Three model ferroelectric films carry imposed stripes of alternating polarization, and only the fundamental harmonic of their potential is followed, with linear, local permittivities. One axis is electrical: the film-side charge per potential at the face. The other is a length: the depth at which the potential has dropped to $1/e$. Each marker shape is one film, with stripe widths $w$ of 4, 8, 16 and 32 nm.

**Task.** Using the markers in panel (b) alone, rank the films by how thick they are *for the stripes*, that is, by how many decay lengths fit into half the film at equal $w$.

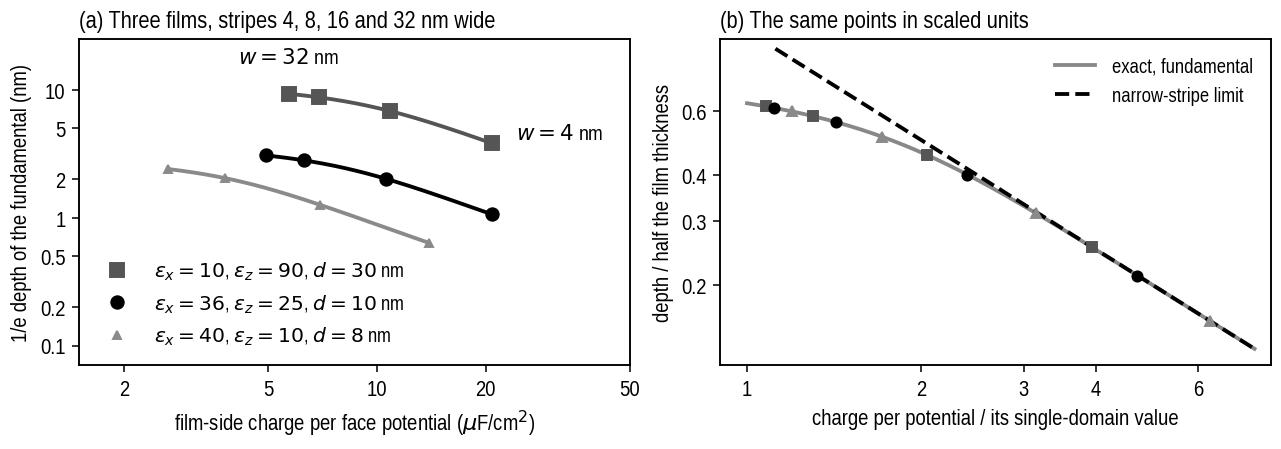

**Line of reasoning.** Inside the film the potential varies as $\sinh(\kappa z)$, with $z$ measured from the midplane and $\kappa=(\pi/w)\sqrt{\varepsilon_x/\varepsilon_z}$. Both scaled axes therefore depend on one number, $u=\kappa d/2$, which is the count we want. The horizontal coordinate is $u\coth u$. It grows with $u$, so position along the curve ranks the films.

Narrow stripes lie to the right. Compare the rightmost marker of each shape: triangle first, then circle, then square. Now look up the real thicknesses in panel (a). The order is exactly reversed. A high $\varepsilon_z$ and a low $\varepsilon_x$ let the potential reach so deep that the thickest film holds the fewest decay lengths.

These three markers also lie on the dashed line, where the two coordinates are reciprocals. There, an electrical reading gives a depth. Read the horizontal position of the rightmost square, invert it and multiply by half the thickness, 15 nm. The result should match the height of the $w=4$ nm square in panel (a).

Towards the left the conversion fails. The charge ratio settles at 1, its single-domain value, while the depth levels off near 0.63. This number identifies the profile: the opposite charge on the far face holds the midplane at zero potential, and a straight line from the face to that zero reaches $1/e$ after a fraction $1-1/e$ of the way. Depth is now set by the film's thickness, and hardly by the stripes.